Dear colleague,

A non-relativistic particle of mass M, channelled in a parabolic well of depth U₀ between two crystal planes a distance dₚ apart, has in the semiclassical count

N = dₚ √(2MU₀) / (4ħ)

bound transverse levels, whatever the energy of the beam. I derive this for you from the premises below, turn N into a whole number, and bound the difference between that number and the count given by the Schrödinger equation for the whole stack of planes. The last section applies the results to positrons in a model of the Si (110) channel.

1. Premises and conventions

(P1) The crystal is a stack of identical, equally spaced, flat planes. The coordinate x is normal to them, and y and z lie parallel to them. The potential energy of the projectile is replaced by its average over y and z, a static function U(x) of period dₚ. This is the continuum model, and in adopting it I leave out scattering by individual atoms, thermal vibrations and energy loss.

(P2) The projectile is positively charged and is repelled by the planes. I put x = 0 midway between two neighbouring planes, which then lie at x = ±dₚ/2, and I take the zero of potential energy at x = 0. Between these planes the potential is harmonic:

U(x) = U₀ (2x/dₚ)²,  |x| ≤ dₚ/2.  (1)

Thus dₚ is the full width of the channel, and U₀ is the rise of the potential energy from the centre to a plane. Both are fixed parameters; in particular, the charge of the projectile and U₀ do not change with its speed.

(P3) The motion is non-relativistic. The beam energy E is the total energy without the rest energy, so that it equals the kinetic energy at the centre of the channel. I require E > U₀.

(P4) A transverse state is called bound if its transverse energy, defined in section 2, is less than U₀. States are counted per channel, and spin is not counted.

(P5) The semiclassical levels are those of the Bohr–Sommerfeld rule for an orbit with two simple turning points: the action of one full oscillation equals 2πħ(n + 1/2), with n = 0, 1, 2, … This premise is used in sections 3 to 5 and is replaced by the Schrödinger equation in sections 6 to 8.

2. Separating the transverse motion

Let pₓ be the momentum normal to the planes and p∥ the magnitude of the momentum parallel to them. By (P1) and (P3) the energy is

E = p∥²/(2M) + pₓ²/(2M) + U(x).

Since U depends on neither y nor z, the parallel momentum is conserved. Since U does not depend on time, E is conserved too. Their combination

E⊥ = E − p∥²/(2M) = pₓ²/(2M) + U(x)  (2)

is therefore a constant of the motion, and I call it the transverse energy. A classical particle with E⊥ < U₀ cannot reach a plane, because pₓ² would have to be negative there. This is the reason for the definition in (P4).

The wave equation separates in the same way. Write the wave function as a plane wave in y and z, with momentum of magnitude p∥, multiplied by a function φ(x). The derivatives in y and z produce the term p∥²/(2M), and cancelling the plane wave leaves

−(ħ²/2M) d²φ/dx² + U(x) φ = E⊥ φ.  (3)

The beam energy appears neither in the last member of (2) nor in the operator on the left of (3). Its role is to fix the parallel momentum that accompanies a given transverse state, through p∥² = 2M(E − E⊥). Because E > U₀, this quantity is positive for every bound state, so each of them can be combined with a real forward motion at the given beam energy.

3. The orbit and its action

Comparing (1) with the oscillator form Mω²x²/2 gives Mω² = 8U₀/dₚ², so the angular frequency of the transverse oscillation is

ω = (2/dₚ) √(2U₀/M).  (4)

An orbit with 0 < E⊥ < U₀ turns where U(x) = E⊥, that is at x = ±x₀ with

x₀ = (dₚ/2) √(E⊥/U₀).

Both turning points lie inside the channel, and the slope of U does not vanish at either, as (P5) requires. Between them, (1) and (2) give

|pₓ| = √(2ME⊥) √(1 − x²/x₀²).

The action J is the integral of pₓ dx round one full oscillation. On the return half both pₓ and dx change sign, so the two halves contribute equally:

J(E⊥) = 2 √(2ME⊥) ∫ √(1 − x²/x₀²) dx, from −x₀ to x₀.

Substitute x = x₀ sin t, with t running from −π/2 to π/2. The square root becomes cos t and dx becomes x₀ cos t dt. The integral of cos²t over this interval is π/2, and so

J(E⊥) = π x₀ √(2ME⊥).

This is the area of the ellipse that the orbit traces in the plane of x and pₓ, with semi-axes x₀ and √(2ME⊥). Inserting x₀ and using (4),

J(E⊥) = (π dₚ/2) √(2M/U₀) E⊥ = 2πE⊥/ω.  (5)

4. Counting the levels

Setting the action (5) equal to 2πħ(n + 1/2) gives the semiclassical levels

Eₙ = (n + 1/2) ħω.  (6)

The orbits of successive levels enclose areas that differ by 2πħ, so each level takes up an area 2πħ of the phase plane. The bound orbits fill the ellipse reached in the limit E⊥ → U₀, whose semi-axes are dₚ/2 and √(2MU₀). Its area is

J(U₀) = (π/2) dₚ √(2MU₀).

I define the semiclassical number of bound levels as this area divided by the area per level:

N = J(U₀)/(2πħ) = dₚ √(2MU₀) / (4ħ).  (7)

This is the result stated at the outset. By the last form of (5) it is also the depth of the well divided by the level spacing:

N = U₀/(ħω),  Eₙ = U₀ (n + 1/2)/N.  (8)

The number N varies continuously with the parameters, and the whole number of levels follows from it. By (P4) and (8), level n is bound when n + 1/2 < N. Since n starts at zero, the number of values that satisfy this inequality is

ν_sc = the smallest integer not less than N − 1/2.  (9)

In words, ν_sc is N rounded to the nearest integer, with half-integers rounded down, and hence |ν_sc − N| ≤ 1/2. A new level enters the well each time N passes 1/2, 3/2, 5/2 and so on. Solving (7) for the depth gives

U₀ = 8ħ²N²/(M dₚ²),  (10)

so the first semiclassical level needs a depth greater than 2ħ²/(M dₚ²), and the second a depth greater than 18ħ²/(M dₚ²).

Equation (7) also tells you how to pass from one projectile or channel to another. The number N is proportional to the width, to the square root of the depth and to the square root of the mass. An ion and a positron in wells of the same width and depth therefore have values of N in the ratio of the square roots of their masses.

5. The independence of the beam energy

Equation (7) contains no E, although the range of directions in which the beam is channelled does depend on E. To connect the two facts, let ψ be the angle between the trajectory and the planes at the centre of the channel. There U = 0 and the total momentum is √(2ME), so that E⊥ = E sin²ψ. The particle is bound when |ψ| is less than the critical angle ψ_c defined by

sin ψ_c = √(U₀/E).  (11)

Its de Broglie wavelength at the same place is

λ = 2πħ/√(2ME).  (12)

Both sin ψ_c and λ fall as 1/√E. Their ratio is √(2MU₀)/(2πħ), and (7) can be written

N = (π/2) dₚ sin ψ_c / λ.  (13)

If you raise the beam energy, the range of sin ψ that belongs to bound states shrinks, and the diffraction scale λ/dₚ shrinks by the same factor. The same number of levels then occupies a narrower range of angles.

This cancellation does not depend on the parabolic shape. Put ξ = 2x/dₚ and take any symmetric well U = U₀ f(ξ), with f rising steadily from 0 at ξ = 0 to 1 at ξ = 1. The limiting orbit has |pₓ| = √(2MU₀) √(1 − f), and its area divided by 2πħ is

[dₚ √(2MU₀)/(2πħ)] ∫ √(1 − f(ξ)) dξ, from −1 to 1.

The shape enters through a pure number, and E is again absent. For f = ξ² the integral is π/2, which returns (7) with its factor 1/4.

The cancellation does depend on (P3), and I can bound the error that this premise makes in the semiclassical count. For this step keep the same U(x), but use the relativistic energy W = Mc² + E, where c is the speed of light:

(W − U)² = c²pₓ² + c²p∥² + M²c⁴.

Define the transverse energy as E⊥ = W − √(c²p∥² + M²c⁴). It is conserved, and it equals U at a turning point, as before. Eliminating p∥ and factorising the difference of squares gives

c²pₓ² = (W − U)² − (W − E⊥)² = (E⊥ − U)(2W − E⊥ − U).

On the limiting orbit E⊥ = U₀, and this becomes

pₓ² = 2M(U₀ − U) [1 + (E − (U₀ + U)/2)/(Mc²)].  (14)

The factor in front of the square bracket is the non-relativistic value of pₓ². Since 0 ≤ U ≤ U₀ < E, the bracket lies between 1 and 1 + E/(Mc²) at every point of the orbit. The turning points are unchanged. Taking the square root and integrating, the relativistic area divided by 2πħ, which I call N_rel, obeys

N ≤ N_rel ≤ N √(1 + E/(Mc²)) ≤ N [1 + E/(2Mc²)].  (15)

The fractional change of the semiclassical number with beam energy is thus at most E/(2Mc²). From here on I return to (P3).

6. The wave equation contains one parameter

I now drop (P5) and count the solutions of (3). Use the coordinate ξ = 2x/dₚ and the reduced energy ε = E⊥/U₀, and let a prime denote d/dξ. After division by U₀, the coefficient of the second derivative in (3) has the magnitude 2ħ²/(M dₚ² U₀), which by (10) is 1/(4N²). Within one channel the equation is

−φ″/(4N²) + ξ²φ = εφ,  −1 ≤ ξ ≤ 1,  (16)

and a state is bound when ε < 1. The mass, the width and the depth have merged into the single parameter N. Consequently the quantum count, like the semiclassical one, is a function of N and is independent of the beam energy.

To fix the eigenvalues we need boundary conditions, and I shall compare four choices.

The first is the crystal itself. Take a stack of L channels with periodic boundary conditions. By Bloch's theorem the solutions can be chosen so that

φ(1) = exp(iθ) φ(−1),  φ′(1) = exp(iθ) φ′(−1),

where θ takes the L values 2πj/L, with j = 0, 1, …, L − 1. For each θ there is a ladder of eigenvalues ε₀(θ) ≤ ε₁(θ) ≤ …, and for large L each rung sweeps out a band as θ varies. Let ν(θ) be the number of these eigenvalues below 1. The number of bound states per channel, ν, is the sum of ν(θ) divided by L, which is the average of ν(θ) over θ.

The second choice is a single channel with fixed ends, φ(±1) = 0. I call its number of eigenvalues below 1 ν_D, after the Dirichlet condition.

The third is a single channel with free ends, φ′(±1) = 0. I call its number of eigenvalues below 1 ν_F.

The fourth continues the parabola over the whole ξ axis and requires φ to be square integrable. This is the harmonic oscillator, whose eigenfunctions are Hₙ(√(2N) ξ) exp(−Nξ²), with Hₙ the Hermite polynomials, and whose eigenvalues are ε = (n + 1/2)/N. These coincide with the semiclassical levels (8). The number of oscillator eigenvalues below 1 is therefore ν_sc.

7. A bound on the difference between the counts

Multiply (16) by the complex conjugate of φ and integrate by parts. The boundary term vanishes for each of the four choices. For an eigenfunction, the quantity

Q[φ] = ∫ [ |φ′|²/(4N²) + (ξ² − 1)|φ|² ] dξ  (17)

thus equals ε − 1 times the integral of |φ|², and it is negative when the state is bound. The integral runs from −1 to 1 in the first three problems and over the whole axis in the fourth.

All four problems are self-adjoint, bounded below and have discrete spectra, so the min–max principle applies. It says that the number of eigenvalues below 1 equals the largest dimension of a linear space of admissible functions on which Q is negative for every non-zero member. An admissible function is continuous, has a square-integrable derivative and gives a finite Q. In addition it must vanish at both ends in the fixed-end problem, and it must obey φ(1) = exp(iθ) φ(−1) in the Bloch problem. In the free-end problem no condition is imposed on it at the ends. The conditions on φ′ arise from the variation itself and are not imposed on the trial functions.

Three comparisons now follow.

First, a function that vanishes at both ends satisfies the Bloch condition for every θ, and every Bloch function is admissible in the free-end problem. Enlarging the set of admissible functions cannot lower the largest dimension, so

ν_D ≤ ν(θ) ≤ ν_F.  (18)

The average ν lies between the same limits. The same argument, with any other reduced energy in place of 1, shows that the nth Bloch eigenvalue lies between the nth free-end eigenvalue below it and the nth fixed-end eigenvalue above it.

Second, a fixed-end function continued by zero outside the channel is admissible for the oscillator and has the same Q. Hence ν_D ≤ ν_sc. Conversely, take a space of oscillator functions, of dimension ν_sc, on which Q is negative. The region |ξ| > 1 makes a non-negative contribution to (17), because ξ² − 1 is positive there. The contribution of the channel must therefore be negative for every non-zero member of the space. In particular no such member vanishes throughout the channel, so cutting the functions off at ξ = ±1 preserves the dimension. The cut functions are admissible in the free-end problem, and we obtain

ν_D ≤ ν_sc ≤ ν_F.  (19)

Third, take a space of free-end functions, of dimension ν_F, on which Q is negative. Imposing φ(1) = 0 and φ(−1) = 0 adds two linear conditions, which lower the dimension by at most two. The functions that remain are admissible with fixed ends, so

ν_F − ν_D ≤ 2.  (20)

By (18) and (19), ν and ν_sc lie in one and the same interval, and by (20) this interval has a length of at most 2. With |ν_sc − N| ≤ 1/2 from section 4, we have for every positive N

|ν − ν_sc| ≤ 2,  |ν − N| ≤ 5/2.  (21)

Dividing the second inequality by N shows that ν/N tends to 1 as N grows, with a relative difference of at most 5/(2N). Under premises (P1) to (P4), formula (7) is therefore the large-N limit of the quantum count per channel, with tunnelling between the channels included. For small N there is a sharper consequence of (18) and (19): whenever ν_D = ν_F, the quantum count equals ν_sc.

8. The range in which there is one bound state

To use that last statement I need the solutions of (16). Put φ = exp(−Nξ²) w(s), with s = 2Nξ². Carrying out the derivatives and cancelling the exponential turns (16) into Kummer's equation,

s d²w/ds² + (1/2 − s) dw/ds − a w = 0,  a = 1/4 − Nε/2.

Write F(a; b; s) for the confluent hypergeometric function ₁F₁, whose series begins 1 + (a/b)s. Two independent solutions are F(a; 1/2; s) and √s F(a + 1/2; 3/2; s). They give an even and an odd solution of (16):

φ_even = exp(−Nξ²) F(a; 1/2; 2Nξ²),

φ_odd = ξ exp(−Nξ²) F(a + 1/2; 3/2; 2Nξ²).

The well is symmetric, so each fixed-end or free-end eigenfunction is even or odd, and it is enough to impose the boundary condition at ξ = 1. By Sturm's oscillation theorem the lowest eigenfunction has no interior node and the next has one, so the lowest is even and the next is odd. Using dF(a; b; s)/ds = (a/b) F(a + 1; b + 1; s), the three conditions I need are as follows.

For an even function with free ends,

4a F(a + 1; 3/2; 2N) − F(a; 1/2; 2N) = 0.  (22)

For an even function with fixed ends,

F(a; 1/2; 2N) = 0.  (23)

For an odd function with free ends,

(1 − 2N) F(a + 1/2; 3/2; 2N) + (8N/3)(a + 1/2) F(a + 3/2; 5/2; 2N) = 0.  (24)

At a given N, call the lowest roots in ε of these three equations ε_A, ε_B and ε_C, in that order. Then ε_A is the lowest free-end eigenvalue, ε_B the lowest fixed-end eigenvalue, and ε_C the second free-end eigenvalue.

A constant function is admissible with free ends, and for φ = 1 the integral (17) is −4/3. Hence ε_A < 1 for every N, and ν_F is at least 1. Dropping the non-negative term ξ² from (16) cannot raise any eigenvalue, and it leaves a free particle in a box, for which the lowest fixed-end and the second free-end eigenvalues are both π²/(16N²). So ε_B and ε_C both exceed 1 when N < π/4. As N grows, the coefficient 1/(4N²) of the gradient term in (17) falls, and both eigenvalues fall with it.

Let N_B be the value of N at which ε_B passes through 1, and N_C the value at which ε_C does so. They are the smallest positive roots of (23) and (24) with ε = 1, that is with a = 1/4 − N/2. Solving numerically gives

N_B = 0.8408,  N_C = 1.132.

Between these values the fixed-end problem has a bound state and the free-end problem has no second one. Then (18) and (19) give

ν_D = ν_F = ν = ν_sc = 1 for N_B < N < N_C.  (25)

In this range the three roots are also band edges. The even free-end function has equal values and zero slope at the two ends, so it is a Bloch function with θ = 0. The even fixed-end function vanishes at both ends and has opposite slopes there, so it is a Bloch function with θ = π. The odd free-end function has opposite values and zero slope at the ends, so it too belongs to θ = π. By the ordering of eigenvalues stated after (18), the lowest band is confined between ε_A and ε_B, and no higher band goes below ε_C. Since ε_B < 1 < ε_C, the first two functions belong to the lowest band and the third to the next. The lowest band thus runs from ε_A to ε_B and is wholly bound, while the next begins at ε_C, above the top of the barrier.

The same edges can be found without Kummer's function. Expand a Bloch function in the plane waves exp[i(θ/2 + πm)ξ], with integer m. Averaging ξ² exp(iπjξ) over the channel gives 1/3 for j = 0 and 2(−1)ʲ/(π²j²) for any other integer j. Equation (16) then becomes the eigenvalue problem of the symmetric matrix with elements

h(m, m) = (θ/2 + πm)²/(4N²) + 1/3,

h(m, m + j) = 2(−1)ʲ/(π²j²) for j ≠ 0.  (26)

9. Positrons in a model of the Si (110) channel

For the illustration I represent the Si (110) channel by the potential (1), with an assumed spacing dₚ = 0.19 nm and an assumed depth U₀ = 20 eV. The numbers that follow belong to this model. The projectile is a positron, so M is the electron mass and Mc² = 511 keV.

The largest transverse momentum of a bound orbit corresponds to the wave number √(2MU₀)/ħ = 22.9 nm⁻¹. Multiplying by dₚ/4, as (7) prescribes, gives

N = 1.088.

From (4), the angular frequency is ω = 2.79 × 10¹⁶ s⁻¹ and the level spacing is ħω = 18.4 eV. By (6) the lowest level lies at 9.19 eV, inside the well. The value of (6) for n = 1 is 27.6 eV, which exceeds U₀. Hence ν_sc = 1, in agreement with (9). By (10), a second semiclassical level would need a depth greater than 38.0 eV at this spacing.

Now take two beam energies, 5 keV and 20 keV. At the lower one, (11) and (12) give a critical angle of 3.63 degrees and a wavelength of 0.0173 nm. At the higher one they give 1.81 degrees and 0.00867 nm. Both sin ψ_c and λ have been halved, and (13) returns N = 1.088 in each case. By (15), relativistic kinematics raises this number by at most 0.489 percent at the lower energy and 1.96 percent at the higher, which leaves the rounded count at one.

The value of N lies between N_B and N_C, so by (25) the Schrödinger equation for the stack also gives one bound state per channel. By (10), this holds at the assumed spacing for every depth between 11.9 eV and 21.6 eV. At the assumed depth, the roots of (22) and (23) place the bound band between 5.906 eV and 12.92 eV, an interval that contains the semiclassical level. The root of (24) places the bottom of the next band at 20.81 eV, above the barrier. Diagonalising the matrix (26) at θ = 0 and θ = π, with m running from −12 to 12, gives 5.906 eV, 12.92 eV and 20.81 eV for the same three edges.

The lowest band closes in on the lowest semiclassical level as N grows, while the bottom of the next band sinks below the barrier at N_C, before the level n = 1 does so at N = 3/2. The figure shows this by plotting the edges ε_A, ε_B and ε_C from (22) to (24), together with the first two levels (8), in units of U₀ against N, the only parameter. The positron, at N = 1.088, lies near the upper end of the interval between N_B and N_C, in which the lowest band is wholly bound and the next lies wholly above the barrier.

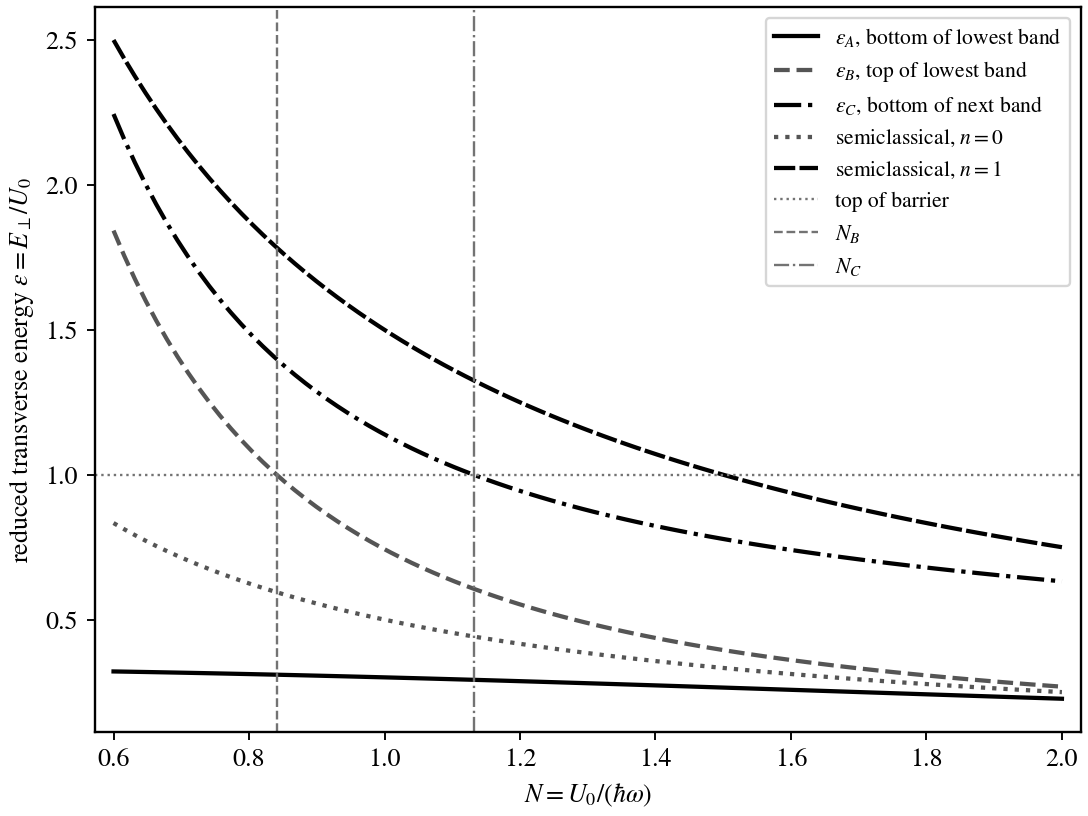

In this model of Si (110), then, your non-relativistic positron has N = 1.088 and one bound transverse state per channel, at 5 keV as at 20 keV.

Yours sincerely,
A colleague in theory